\section*{RKR inversion: from a ladder of levels to a potential well}

The Rydberg--Klein--Rees (RKR) inversion runs the semiclassical quantisation rule backwards. A smooth level function $E(v)$ gives the distance between the classical turning points at each energy. For a symmetric well this distance gives the whole potential. For any other single well a second function, the first-order response of the levels to a known perturbation, supplies the missing information. The worked example is an electron in a symmetric graded semiconductor quantum well.

\section*{Conventions and result}

A particle of constant mass $m$ moves along $x$ in a well $V(x)$ on an interval $[a_-,a_+]$. The premises on the well are:
\begin{itemize}
\item $V$ is twice continuously differentiable, with one minimum at $x_0$ inside the interval, where $V(x_0)=0$ and $V''(x_0)>0$.
\item $V'<0$ to the left of $x_0$ and $V'>0$ to its right.
\item $V(a_-)=V(a_+)=U_m$. The energies treated lie in $0\le E\le U_m$.
\end{itemize}
All energies are measured from the bottom of the well. At energy $E$ the turning points $x_-(E)<x_+(E)$ satisfy $V(x_\pm)=E$. The Bohr--Sommerfeld rule with two smooth turning points is
\begin{equation}
\int_{x_-}^{x_+}\sqrt{2m\,[E-V(x)]}\;dx=\pi\hbar\left(v+\frac12\right).
\label{rule}
\end{equation}
It is read for continuous $v\ge-1/2$, so that $E(-1/2)=0$. The levels are the values $E_v=E(v)$ at $v=0,1,2,\dots$

Now add a small perturbation $\lambda g(x)$ to the potential, with $g$ continuous on $[a_-,a_+]$. Let $G(v)=\partial E_v/\partial\lambda$ at $\lambda=0$ and fixed $v$. The result to be derived is
\begin{equation}
\int_{x_-(E_v)}^{x_+(E_v)}g(x)\,dx=\hbar\sqrt{\frac2m}\int_{-1/2}^{v}\frac{G(v')\,dv'}{\sqrt{E_v-E_{v'}}} .
\label{master}
\end{equation}

\textbf{Width.} For $g=1$ the perturbation shifts every level by $\lambda$, so $G=1$ and
\begin{equation}
w(E_v)\equiv x_+-x_-=\hbar\sqrt{\frac2m}\int_{-1/2}^{v}\frac{dv'}{\sqrt{E_v-E_{v'}}} .
\label{width}
\end{equation}

\textbf{Inverse radii.} In a radial well write $x=r>0$, and let $m$ be the reduced mass. The centrifugal term is $\lambda g$ with $\lambda=J(J+1)$ and $g=\hbar^2/(2mr^2)$. Its response $G(v)=B_v$ is the rotational constant, expressed as an energy. The left side of (\ref{master}) is then $(\hbar^2/2m)(1/r_--1/r_+)$, and hence
\begin{equation}
\frac1{r_-}-\frac1{r_+}=\frac{2\sqrt{2m}}{\hbar}\int_{-1/2}^{v}\frac{B_{v'}\,dv'}{\sqrt{E_v-E_{v'}}} .
\label{radii}
\end{equation}
The prefactor is that of (\ref{width}) multiplied by $2m/\hbar^2$.

\section*{A preparatory step: the response as a time average}

Differentiate (\ref{rule}) with respect to $E$. The endpoints contribute nothing, because the integrand vanishes there. This gives
\begin{equation}
\frac{dv}{dE}=\frac1{\pi\hbar}\sqrt{\frac m2}\int_{x_-}^{x_+}\frac{dx}{\sqrt{E-V(x)}} .
\label{period}
\end{equation}
Next put $V+\lambda g$ in place of $V$ in (\ref{rule}) and differentiate with respect to $\lambda$ at fixed $v$. At $\lambda=0$,
\begin{equation}
\int_{x_-}^{x_+}\frac{G(v)-g(x)}{\sqrt{E-V(x)}}\,dx=0 .
\end{equation}
So $G$ is the average of $g$ with weight $1/\sqrt{E-V}$, which is proportional to the time spent in $dx$. Multiplication of (\ref{period}) by $G$ yields
\begin{equation}
G\,\frac{dv}{dE}=\frac1{\pi\hbar}\sqrt{\frac m2}\int_{x_-}^{x_+}\frac{g(x)\,dx}{\sqrt{E-V(x)}} .
\label{key}
\end{equation}
The right side is continuous in $E$ down to $E=0$. To see this, put $V=E\sin^2\theta$ on each branch. Then $|dx|/\sqrt{E-V}=2(\sqrt V/|V'|)\,d\theta$, and $\sqrt V/|V'|$ has the finite limit $1/\sqrt{2V''(x_0)}$ at the minimum.

\section*{Derivation 1: Abel's kernel}

Choose an energy $\varepsilon=E_v$ with $0<\varepsilon\le U_m$. Multiply (\ref{key}) by $(\varepsilon-E)^{-1/2}$ and integrate over $E$ from 0 to $\varepsilon$. On the left, $(dv/dE)\,dE=dv'$:
\begin{equation}
\int_{-1/2}^{v}\frac{G(v')\,dv'}{\sqrt{\varepsilon-E_{v'}}}
=\frac1{\pi\hbar}\sqrt{\frac m2}\int_0^{\varepsilon}dE\int_{V(x)<E}\frac{g(x)\,dx}{\sqrt{(\varepsilon-E)(E-V(x))}} .
\end{equation}
The double integral covers all pairs $(x,E)$ with $V(x)<E<\varepsilon$. It converges absolutely, since $g$ is bounded, so the order of integration may be exchanged. For fixed $x$ the energy runs from $V(x)$ to $\varepsilon$. The substitution $E=V+(\varepsilon-V)\sin^2\theta$ gives
\begin{equation}
\int_{V}^{\varepsilon}\frac{dE}{\sqrt{(\varepsilon-E)(E-V)}}=\int_0^{\pi/2}2\,d\theta=\pi ,
\label{pi}
\end{equation}
whatever the value of $V$. The potential has dropped out of the integrand and survives in the limits of $x$ alone:
\begin{equation}
\int_{-1/2}^{v}\frac{G(v')\,dv'}{\sqrt{\varepsilon-E_{v'}}}=\frac1\hbar\sqrt{\frac m2}\int_{x_-(\varepsilon)}^{x_+(\varepsilon)}g(x)\,dx .
\end{equation}
Multiplication by $\hbar\sqrt{2/m}$ gives (\ref{master}).

\section*{Derivation 2: phase space and the Laplace transform}

The second route compares two ways of computing a Boltzmann-weighted phase-space integral. Here $\beta>0$ is an inverse energy that serves as the transform variable.

\textbf{Completion of the well.} Place hard walls at $a_-$ and $a_+$. Motion at $E<U_m$ does not reach them, so $E(v)$ and $G(v)$ are unchanged in the range of interest. With $H=p^2/2m+V(x)$ define, for every $E\ge0$,
\begin{equation}
M(E)=\frac1{2\pi\hbar}\int\!\!\int_{H\le E}g(x)\,dx\,dp .
\end{equation}
At fixed $x$ the momentum covers a length $2\sqrt{2m(E-V)}$. Integration over $p$, followed by differentiation with respect to $E$, therefore gives the right side of (\ref{key}). Hence $M'(E)=G\,dv/dE$ for $E<U_m$.

\textbf{First evaluation: by energy shells.} Summation over thin shells gives
\begin{equation}
\frac1{2\pi\hbar}\int\!\!\int g\,e^{-\beta H}dx\,dp=\int_0^\infty e^{-\beta E}M'(E)\,dE .
\end{equation}

\textbf{Second evaluation: momentum first.} The Gaussian integral over $p$ equals $\sqrt{2\pi m/\beta}$, so the same quantity is
\begin{equation}
\sqrt{\frac{m}{2\pi\hbar^2\beta}}\int_{a_-}^{a_+}g(x)\,e^{-\beta V(x)}dx .
\end{equation}
Let $\Gamma(U)$ be the integral of $g$ over the region $V(x)\le U$. From $e^{-\beta V}=\beta\int_V^\infty e^{-\beta U}dU$ and an exchange of order,
\begin{equation}
\int_{a_-}^{a_+}g\,e^{-\beta V}dx=\beta\int_0^\infty e^{-\beta U}\Gamma(U)\,dU .
\end{equation}

\textbf{Comparison.} Equate the two evaluations and solve for the transform of $\Gamma$:
\begin{equation}
\int_0^\infty e^{-\beta U}\Gamma(U)\,dU=\hbar\sqrt{\frac{2}{m}}\,\sqrt{\frac{\pi}{\beta}}\int_0^\infty e^{-\beta E}M'(E)\,dE .
\label{transform}
\end{equation}
The factor $\sqrt{\pi/\beta}$ is itself a Laplace transform,
\begin{equation}
\sqrt{\frac{\pi}{\beta}}=\int_0^\infty\frac{e^{-\beta s}}{\sqrt s}\,ds .
\end{equation}
Insert this and set $U=E+s$. The right side of (\ref{transform}) becomes
\begin{equation}
\int_0^\infty dU\,e^{-\beta U}\left[\hbar\sqrt{\frac2m}\int_0^U\frac{M'(E)\,dE}{\sqrt{U-E}}\right].
\end{equation}
Two functions whose Laplace transforms converge absolutely and agree for all $\beta>0$ are equal almost everywhere. For $0<U<U_m$ both $\Gamma(U)$ and the bracket are continuous, so they agree at each such $U$, and by continuity at $U_m$. With $U=E_v$ and $M'(E)\,dE=G(v')\,dv'$ this is again (\ref{master}).

\section*{What the level function fixes, and what it leaves open}

For $g=1$, equation (\ref{transform}) can be read in both directions. The function $v(E)$ on $[0,U_m]$ gives $w(U)$ there by (\ref{width}). Conversely, $w(U)$ on that range, continued by the constant $a_+-a_-$ above $U_m$, gives $v(E)$. Three consequences follow.

\begin{itemize}
\item \textbf{Position is free.} Move both turning points at energy $U$ by the same smooth amount $s(U)$, small enough that the new well still meets the premises. The width is unchanged, and so is $v(E)$. The function $v(E)$ alone therefore fixes the width and not the two branches.
\item \textbf{Symmetry closes the gap.} If $V(-x)=V(x)$, then $x_\pm=\pm w/2$, and (\ref{width}) determines $V$ up to $U_m$.
\item \textbf{Interpolation is an input.} The functions $E(v)$ and $E(v)+\eta\sin2\pi v$ agree at every integer and at $v=-1/2$. For $\eta\neq0$ they are different functions, so they cannot share the same $w(U)$. The discrete levels must be joined by a stated smooth function before the inversion has a definite answer.
\end{itemize}

Without symmetry, a second response function locates the branches. In a quantum well a uniform electric field along $x$ adds $\lambda x$ to the electron's potential energy. Let $C(v)=\partial E_v/\partial\lambda$ at zero field. With $g=x$ the left side of (\ref{master}) is $(x_+^2-x_-^2)/2$. Division by (\ref{width}) gives the midpoint:
\begin{equation}
\frac{x_++x_-}{2}=\frac{\int_{-1/2}^{v}C(v')\,(E_v-E_{v'})^{-1/2}dv'}{\int_{-1/2}^{v}(E_v-E_{v'})^{-1/2}dv'} .
\end{equation}
If $C(v)=0$ throughout the range, the midpoint is $x=0$ at every energy and the well is symmetric.

In a radial well $B_v$ plays this part. Write $h=1/r_--1/r_+$. Since $h=w/(r_+r_-)$,
\begin{equation}
r_\pm=\sqrt{\frac{w^2}{4}+\frac wh}\pm\frac w2 .
\end{equation}

\section*{Worked example: a symmetric graded quantum well}

Consider a model electron moving along the growth axis of a symmetric graded semiconductor well. Its effective mass is constant, with the assumed value 0.07 $m_e$. With $n=v+1/2$, the assumed level function is
\begin{equation}
E(v)=a\,n+b\,n^2,\qquad a,b>0,
\end{equation}
with assumed coefficients $a=$ 40 meV and $b=$ 1 meV. The numbers below belong to this model.

In (\ref{width}) set $n'=v'+1/2$. The energy difference factorises:
\begin{equation}
E_v-E_{v'}=(n-n')\,[a+b(n+n')] .
\end{equation}
The substitution $n'=n-z^2$ removes the endpoint singularity:
\begin{equation}
w=2\hbar\sqrt{\frac2m}\int_0^{\sqrt n}\frac{dz}{\sqrt{a+2bn-bz^2}}
=\hbar\sqrt{\frac{2}{mb}}\;\arccos\frac{a}{a+2bn} .
\label{wex}
\end{equation}
The last form follows from the elementary integral $2\arcsin\sqrt{bn/(a+2bn)}$ and the identity $2\arcsin q=\arccos(1-2q^2)$.

\begin{center}
\begin{tabular}{ccc}
$v$ & $E_v$ (meV) & $w$ (nm)\\ \hline
0 & 20.25 & 10.33\\
2 & 106.25 & 22.20\\
4 & 200.25 & 28.73
\end{tabular}
\end{center}

To obtain the potential, eliminate $n$. Since $(a+2bn)^2=a^2+4bE$, equation (\ref{wex}) with $w=2|x|$ gives $\tan^2(\kappa x)=4bE/a^2$, where $\kappa=\sqrt{2mb}/\hbar$. Hence
\begin{equation}
V(x)=V_0\tan^2(\kappa x),\qquad V_0=\frac{a^2}{4b},\qquad |x|<\frac{\pi}{2\kappa} .
\end{equation}
Here $V_0=$ 400 meV and $1/\kappa=$ 23.3 nm.

The recovered well $V(x)$ follows the parabola $V_0(\kappa x)^2$ near the bottom and rises more steeply away from it. The points are the turning points $\pm w/2$ at the tabulated energies $E_0$, $E_2$ and $E_4$, and they lie on the recovered well. Both curves are drawn for $a=$ 40 meV, $b=$ 1 meV and the effective mass 0.07 $m_e$.

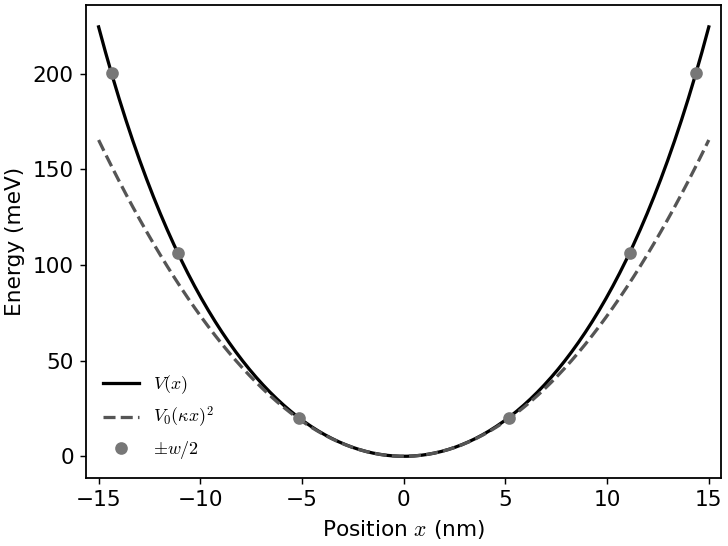

\textbf{Check against the Schr\"odinger equation.} The inversion returns a well that reproduces $E(v)$ under rule (\ref{rule}). The lowest eigenvalue of the same well can be found directly. Note that $\hbar^2\kappa^2/2m=b$, and try $\psi=\cos^\mu(\kappa x)$:
\begin{equation}
-\frac{\hbar^2}{2m}\psi''+b\,\mu(\mu-1)\tan^2(\kappa x)\,\psi=\mu b\,\psi .
\end{equation}
This solves the problem if $\mu(\mu-1)=V_0/b$ with $\mu>1$. The function has no node inside the well and vanishes at its edges, so it is the ground state, with energy
\begin{equation}
E_g=\mu b=\frac b2+\frac12\sqrt{a^2+b^2} .
\end{equation}
The assumed ladder has $E_0=a/2+b/4$, so
\begin{equation}
E_g-E_0=\frac b4+\frac{\sqrt{a^2+b^2}-a}{2}>0 .
\end{equation}
For the model values the difference is 0.256 meV. It is the error of the semiclassical rule for this level, carried into the recovered well.

\section*{A closed check of the rotational formula}

Take the radial model well $V(r)=D(1-r_0/r)^2$ and set $k=r_0\sqrt{2mD}/\hbar$. For positive $\alpha,\gamma$ and $\delta>\sqrt{\alpha\gamma}$, the integral between the zeros of the radicand is
\begin{equation}
\int\sqrt{-\alpha+\frac{2\delta}{r}-\frac{\gamma}{r^2}}\;dr=\pi\left(\frac{\delta}{\sqrt\alpha}-\sqrt\gamma\right).
\end{equation}
With the centrifugal term included, $\alpha=2m(D-E)/\hbar^2$, $\delta=k^2/r_0$ and $\gamma=k^2+\lambda$. Rule (\ref{rule}) then gives
\begin{equation}
E=D\left[1-\frac{k^2}{(n+\sqrt{k^2+\lambda})^2}\right],\qquad B_v=\frac{Dk}{(n+k)^3} ,
\end{equation}
where $B_v$ is the $\lambda$ derivative at $\lambda=0$. With $q=1/(n'+k)$ one has $B_{v'}dn'=-Dkq\,dq$. At $\lambda=0$ this leads to
\begin{equation}
\int_{-1/2}^{v}\frac{B_{v'}dv'}{\sqrt{E_v-E_{v'}}}
=\sqrt D\int_{1/(n+k)}^{1/k}\frac{q\,dq}{\sqrt{q^2-(n+k)^{-2}}}=\frac{\sqrt{E_v}}{k} .
\end{equation}
Equation (\ref{radii}) therefore predicts $1/r_--1/r_+=(2/r_0)\sqrt{E_v/D}$. The turning points satisfy $1-r_0/r_\pm=\pm\sqrt{E_v/D}$, which gives the same difference.

\section*{What each route assumes}

\textbf{Both routes} use rule (\ref{rule}) with its phase $1/2$, a constant mass, a single minimum, energies counted from that minimum, and a smooth interpolation $E(v)$ down to $v=-1/2$. When $g$ is not constant, they also need $G(v)$ as a continuous function over the same range.

\textbf{Derivation 1} works at one chosen energy. It needs $E(v')$ and $G(v')$ for $v'\le v$, the absolute convergence that permits the exchange of integrals, and integral (\ref{pi}). It needs neither a completion of the well above $\varepsilon$ nor a uniqueness theorem.

\textbf{Derivation 2} works with all energies at once. It needs a completed well for which the phase-space integrals converge, here supplied by hard walls. It also needs equality of the transforms for all $\beta>0$, the uniqueness theorem for Laplace transforms, and continuity to pass from almost every energy to each energy. In return, its transform relation shows that $w(U)$ and $v(E)$ determine each other.